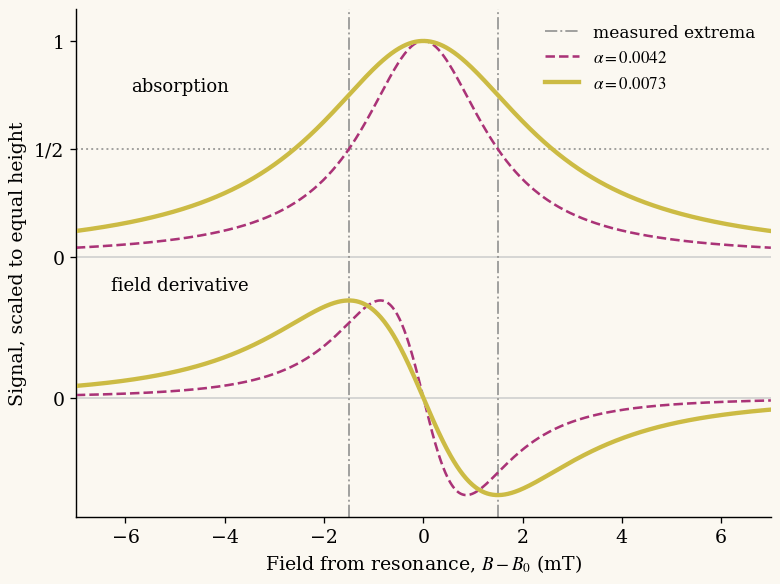

> *"One group reports the width of its ferromagnetic resonance as a full width at half maximum. Another gives a peak-to-peak width. How do I use a plot like this to tell whether they found the same damping?"*

Bring both widths onto one absorption curve, then compare. The plot lets you do this with your eye and one division.

The curves are calculated for a thin ferromagnetic film magnetized in its plane, driven at 10 GHz while the static field is swept. The top half shows the absorbed power. The bottom half shows its derivative with respect to field, which is what you get when the field is modulated slightly and the signal is read with a lock-in amplifier. The Gilbert damping constant $\alpha$ says how quickly the precessing magnetization loses its motion, and here it is taken to be the only source of width.

**From the peak-to-peak width to the damping**

1. Start in the bottom half. The dash-dotted lines mark the example's measured extrema, 3 mT apart. Find the curve whose peak and trough sit on them: it's the solid yellow one.
2. Follow that colour into the top half and find where it crosses the dotted line at 1/2. Read the distance from the centre on the field axis. Call it $h$, the half width at half maximum.
3. Convert $h$ to damping with

$$\alpha=\frac{h}{f/(\gamma/2\pi)},$$

where $f$ is the microwave frequency and $\gamma/2\pi = 28$ GHz/T converts field to precession frequency. The denominator is $10/28$ T, or 357 mT. Your quotient should land on the yellow curve's legend entry, give or take about 0.0003 for each 0.1 mT of error in reading $h$.

**Why the two widths are locked together**

Stay on the yellow absorption curve and look where the dash-dotted lines cut it: midway between the ticks at 1/2 and 1, so at three quarters of full height. The derivative has its extrema where the absorption is steepest, and for a Lorentzian line that is always at this height. With $x$ the distance from the centre,

$$\frac{1}{1+(x/h)^2}=\frac34 \quad\Rightarrow\quad h=\sqrt3\,x .$$

Doubling both sides gives the conversion you need:

$$\text{full width at half maximum}=\sqrt3\times\text{peak-to-peak width}.$$

It contains neither the frequency nor the damping, so it works for any Lorentzian line.

**Now the decision**

Suppose both groups write "3 mT" in their tables, for the same frequency and the same field direction. The peak-to-peak group has the yellow film. The half-maximum group has the dashed magenta one: in the top half, that curve meets the dotted line exactly where the dash-dotted lines pass. Its damping is $1.5/357=0.0042$, well below the yellow value. Equal numbers in the tables therefore mean different films, or at least different linewidths.

You can also predict what the second group would see if it switched to lock-in detection. The magenta extrema in the bottom half lie at about $\pm0.9$ mT, so its peak-to-peak width would be roughly 1.7 mT, in line with $3/\sqrt3$. For the groups to agree, the half-maximum number has to be the larger one, by the factor $\sqrt3$.

**If you can get both widths for one film, take their ratio**

The ratio tests the line shape, which neither width can do alone:

| Line shape | Half-maximum width ÷ peak-to-peak width |
|---|---:|
| Lorentzian | 1.73 |
| Gaussian | 1.18 |

A ratio near 1.73 supports the conversion above. A clearly lower one suggests that regions of the film resonate at a Gaussian spread of fields, and then $\sqrt3$ no longer applies. Check the modulation first, though, because too much of it also lowers the ratio by pushing the derivative's extrema apart. An amplitude of 0.5 mT on this 3 mT line widens the peak-to-peak distance by about 3%.

A ratio of 1.73 doesn't prove that all the width is damping. A Lorentzian spread of resonance fields adds to the width and leaves the shape Lorentzian. If 0.3 mT of the 3 mT peak-to-peak width came from such a spread, the true $\alpha$ would be 10% smaller than the yellow curve's value.

To separate the two, ask for spectra at several frequencies. The damping part of the width grows in proportion to frequency. If the spread contributes the same width throughout, a straight line through the data gives damping from its slope and the spread from its intercept.

So, for your comparison: multiply the peak-to-peak width by $\sqrt3$, and set the result beside the other group's half-maximum width. If the frequencies differ, convert each width to $\alpha$ before you compare.